ELECTROSTATIC POTENTIAL OF A MUFFIN-TIN CHARGE DENSITY

1. Premises and conventions

Rydberg atomic units: lengths in bohr, energies in Ry, e²/(4πε₀) = 2. V(r) is the electrostatic potential energy of an electron. Exchange and correlation are not part of V. Densities count particles, and charges are in units of |e|. Poisson's equation then reads

  ∇²V = 8π (positive charge density − electron density).

Check of the sign: a nucleus Z gives V = −2Z/r, and ∇²(1/r) = −4πδ(r) gives ∇²V = 8πZ δ(r).

Structure: the diamond lattice with one element, cubic edge a, sites at the fcc points and at the fcc points shifted by τ = (a/4)(1,1,1). Ω = a³/8 is the volume per atom and n = 1/Ω the site density. The atomic radius S is defined by 4πS³/3 = Ω.

Each site carries a sphere of radius R. With d the nearest-neighbour distance, 2R ≤ d, so the spheres do not overlap. Put x = R/S; one sphere then has volume x³Ω.

Muffin-tin charge density:
 (a) inside a sphere, a nucleus Z and a spherical electron density ρ(r), the same at every site;
 (b) between the spheres, a uniform electron density ρ₀;
 (c) the crystal is neutral.

Define Q = ρ₀Ω and σ(r) = 4πr²ρ(r). Let N = ∫₀ᴿ σ dr be the number of electrons in a sphere. Neutrality per atom gives

  Z − N = ρ₀(Ω − x³Ω) = Q(1 − x³).  (1)

Wanted: the spherical average of V in a sphere, the mean of V over the interstitial region, and the step between them at R.

2. Replacement by a point-ion lattice

Compare the crystal with a second system: point charges +Q on all sites and the uniform electron density ρ₀ everywhere, also inside the spheres. It is neutral, since Q = ρ₀Ω.

The difference, crystal minus point-ion lattice, vanishes between the spheres. In each sphere it consists of a point charge Z − Q and an electron density ρ(r) − ρ₀. Its total charge is

  (Z − Q) − (N − x³Q) = (Z − N) − Q(1 − x³) = 0 by (1).

The difference in each sphere is spherical and neutral. By Gauss's theorem its potential w(r), taken to vanish at infinity, is zero for r ≥ R. For r < R, the shells inside r act as a central charge and the shells outside r contribute a constant:

  w(r) = −2(Z − Q)/r + (2/r)∫₀ʳ (σ − 4πs²ρ₀) ds + 2∫ᵣᴿ (σ − 4πs²ρ₀)/s ds,  (2)

with σ taken at s. The sum of w over all sites is periodic and solves Poisson's equation for the difference. Hence

  V = V_pt + (sum of w over sites),  (3)

where V_pt is the potential of the point-ion lattice. Two periodic solutions of the same Poisson equation differ by a bounded harmonic function, which is a constant by Liouville's theorem. The constant is fixed here by giving V_pt zero mean over the unit cell.

Consequence: between the spheres V = V_pt, whatever the form of ρ(r) inside them.

3. Zero-mean potential of the point-ion lattice

Write V_pt = −2QΦ. Then Φ is the zero-mean periodic solution of

  ∇²Φ = −4π [Σ_L δ(r − L) − n],

where L runs over all sites. Claim:

  Φ(r) = (2/√π) ∫₀^∞ du [Σ_L exp(−u²|r − L|²) − nπ^{3/2}/u³].  (4)

Proof. Poisson summation turns the lattice sum of Gaussians into

  Σ_L exp(−u²|r − L|²) = (nπ^{3/2}/u³) Σ_G s_G exp(−G²/4u²) exp(iG·r),

with G the reciprocal vectors of the fcc lattice and s_G = [1 + exp(−iG·τ)]/2. The term G = 0 is nπ^{3/2}/u³, which (4) subtracts. For the other terms,

  ∫₀^∞ u⁻³ exp(−G²/4u²) du = [(2/G²) exp(−G²/4u²)]₀^∞ = 2/G².

So Φ = Σ_{G≠0} (4πn s_G/G²) exp(iG·r), understood as a distribution. Applying −∇² multiplies each term by G² and leaves 4πn Σ_{G≠0} s_G exp(iG·r), which is 4π[Σ_L δ(r − L) − n]. The term G = 0 is missing, so the cell mean is zero. ∎

4. The constant α_M

Near the site at the origin split off its own Coulomb term:

  Φ(r) = 1/r + h(r).

For r < d no other site is met, so h is regular there and ∇²h = 4πn. Define the Madelung constant by

  h(0) = −α_M/S.  (5)

This convention corresponds to a point-ion energy of −α_M Q²/S Ry per ion. Indeed, the background contributes nothing when multiplied by a zero-mean potential, and each ion contributes ½ · 2 · Q² h(0), its self-energy being left out.

Since 1/r = (2/√π)∫₀^∞ exp(−u²r²) du, removing this term from (4) and setting r = 0 gives

  h(0) = (2/√π) ∫₀^∞ du [T − 1 − nπ^{3/2}/u³],  T = Σ_L exp(−u²L²).

For diamond T factorises. Put w̃ = ua. The fcc sites are (a/2)(i, j, k) with i + j + k even; the factor [1 + (−1)^{i+j+k}]/2 selects them. Define sums over all integers k:

  A = Σ exp(−w̃²k²/4),
  B = Σ (−1)ᵏ exp(−w̃²k²/4),
  C = Σ exp(−w̃²(k − ½)²/4).

The unshifted sites give (A³ + B³)/2. The shifted sites give C³/2, because their alternating sum changes sign under k → 1 − k and therefore vanishes. Thus

  T = (A³ + B³ + C³)/2,

  α_M = −(2S/(a√π)) ∫₀^∞ dw̃ [T − 1 − 8π^{3/2}/w̃³].  (6)

By the Poisson form, the bracket tends to −1 for w̃ → 0. For w̃ → ∞, T tends to 1 and the bracket falls off as −8π^{3/2}/w̃³. The integral converges at both ends.

Evaluation: use −1 below w̃ = 1, the full bracket from 1 to 16, and −8π^{3/2}/w̃³ beyond. The slowest exponentials left out are exp(−3π²/w̃²) in the first range, from the shortest G, and exp(−3w̃²/16) in the last, from the nearest neighbours. The result is α_M = 1.67085, in agreement with the given value 1.67085 used below.

5. Spherical average around a site

The function h(r) − (2πn/3)r² is harmonic for r < d, because ∇²r² = 6. By the mean-value theorem its average over a sphere centred on the site equals its value at the centre, h(0). With n = 3/(4πS³) the average of h is therefore

  h̄(r) = −α_M/S + r²/(2S³).

Multiplication of 1/r + h̄ by −2Q gives

  V̄_pt(r) = −2Q/r + 2α_M Q/S − Q r²/S³,  r < d.  (7)

The three terms are the ion's own attraction, the constant set by the zero cell mean, and the curvature required by the electron background. The non-spherical part of V_pt is not zero; it drops out of averages over spheres centred on a site.

6. Mean over the interstitial region

Inversion about a bond midpoint exchanges the two sublattices and leaves V_pt unchanged. Every sphere therefore has the same integral of V_pt. Let V_I be the mean of V between the spheres, equal to that of V_pt by section 2. The zero cell mean, written per atom, is

  0 = Ω(1 − x³) V_I + ∫₀ᴿ 4πr² V̄_pt(r) dr.

Insert (7), term by term:

  ∫₀ᴿ 4πr² V̄_pt dr = 4πQ [−R² + 2α_M R³/(3S) − R⁵/(5S³)].

Divide by −Ω(1 − x³), with Ω = 4πS³/3 and R = xS:

  V_I = (Q/S) [3x² − 2α_M x³ + (3/5)x⁵] / (1 − x³).  (8)

The region's shape enters through α_M and x alone: no integral over the interstitial polyhedron is needed.

7. Potential inside the sphere

From (3), the spherical average in a sphere is V̄ = V̄_pt + w; the functions w of the other sites vanish there. Use 4πρ₀ = 3Q/S³ in (2). The ρ₀ terms of w are

  −(2/r)(Qr³/S³) − 3Q(R² − r²)/S³ = Qr²/S³ − 3QR²/S³.

Adding (7), the terms in Q/r cancel and so do those in Qr²/S³:

  V̄(r) = −2Z/r + (2/r)∫₀ʳ σ ds + 2∫ᵣᴿ (σ/s) ds + (Q/S)(2α_M − 3x²).  (9)

The first three terms are the potential of the sphere's own charge. The last is the constant contributed by everything outside the sphere.

Check at R. The own charge gives −2(Z − N)/R = −2Q(1 − x³)/R by (1). Adding the constant,

  V̄(R) = (Q/S)(−2/x + 2x² + 2α_M − 3x²) = (Q/S)(−2/x + 2α_M − x²),  (10)

which is (7) at r = R.

The zero of energy in (8)–(10) is the cell mean of V_pt. The cell mean of V itself is (1/Ω)∫w d³r, which depends on ρ(r).

8. The Coulomb step at R

The muffin-tin potential keeps the spherical average inside the spheres and replaces V between them by V_I. Define the step as outside minus inside:

  Δ = V_I − V̄(R).

Bring (8) and (10) to the common denominator 1 − x³. The numerator, in units of Q/S, is

  3x² − 2α_M x³ + (3/5)x⁵ + (2/x − 2α_M + x²)(1 − x³).

Expanding the product gives 2/x − 2α_M + x² − 2x² + 2α_M x³ − x⁵. The terms in α_M x³ cancel, and

  Δ = (Q/S) [2/x − 2α_M + 2x² − (2/5)x⁵] / (1 − x³).  (11)

The arbitrary constant in V cancels from Δ. At given ρ₀, a, R and structure, Δ does not depend on Z or on how the electrons are distributed inside the sphere.

With the interstitial level as zero, the muffin-tin potential is 0 outside the spheres and V̄(r) − V_I inside. Subtracting (8) from the constant of (9) gives

  V_MT(r) = −2Z/r + (2/r)∫₀ʳ σ ds + 2∫ᵣᴿ (σ/s) ds
     + (Q/S) [2α_M − 6x² + (12/5)x⁵] / (1 − x³),  r < R.  (12)

At the inner side of R this equals −Δ.

Check with a spherical cell. Replace the atomic cell by a sphere of radius S with Q at its centre. Zero mean of (7) over that sphere requires −3Q/S + 2αQ/S − 3Q/(5S) = 0, so α = 9/5. In (11) the numerator 2/x − 18/5 + 2x² − (2/5)x⁵ and its first derivative both vanish at x = 1, while the denominator has a simple zero. Hence Δ → 0 as x → 1. This is required: the interstitial region shrinks to the surface r = S, on which the potential of this cell is constant.

9. Numerical illustration: diamond-structure silicon model

Inputs: Z = 14 and α_M = 1.67085. The cubic edge a = 5.4 Å and the interstitial density ρ₀ = 0.1 electrons per Å³ are assumed model parameters. The spheres touch: R = d/2 = √3 a/8.

Geometry:
 Ω = a³/8 = 19.7 Å³
 S = [Ω/(4π/3)]^{1/3} = 1.67 Å = 3.17 bohr
 R = 1.17 Å
 x = R/S = 0.6980
 x³ = 0.340, the fraction of the volume inside spheres

Charges:
 Q = ρ₀Ω = 1.97
 Q(1 − x³) = 1.30 electrons per atom between the spheres
 N = Z − Q(1 − x³) = 12.7 electrons in each sphere

Potentials, with Q/S = 0.622 Ry:
 (10): V̄(R) = −0.00672 Ry = −0.0914 eV
 (8): V_I = 0.400 Ry = 5.44 eV
 (11): Δ = 0.407 Ry = 5.54 eV

The interstitial level lies above the spherical average at R. With the spherical-cell value α = 9/5 in (11) and the same Q, S and x, the step would be 2.22 eV, less than half of Δ. In this model the diamond value of α_M is therefore essential to the step.

The step (11) with the diamond value of α_M is compared with the step for the spherical-cell value 9/5 as the sphere radius varies, at fixed Q = 1.97 and S = 1.67 Å. Both steps fall as the spheres grow, yet the gap between them widens up to touching at x = 0.6980. The choice of α therefore matters most, both absolutely and relative to Δ, for touching spheres.

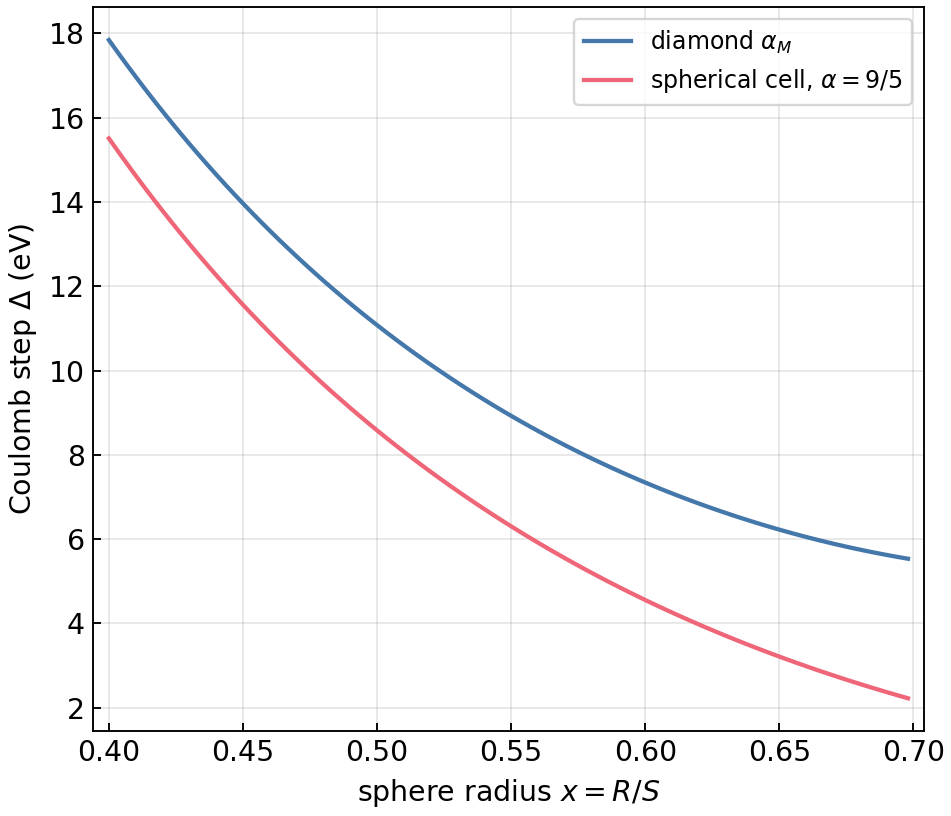

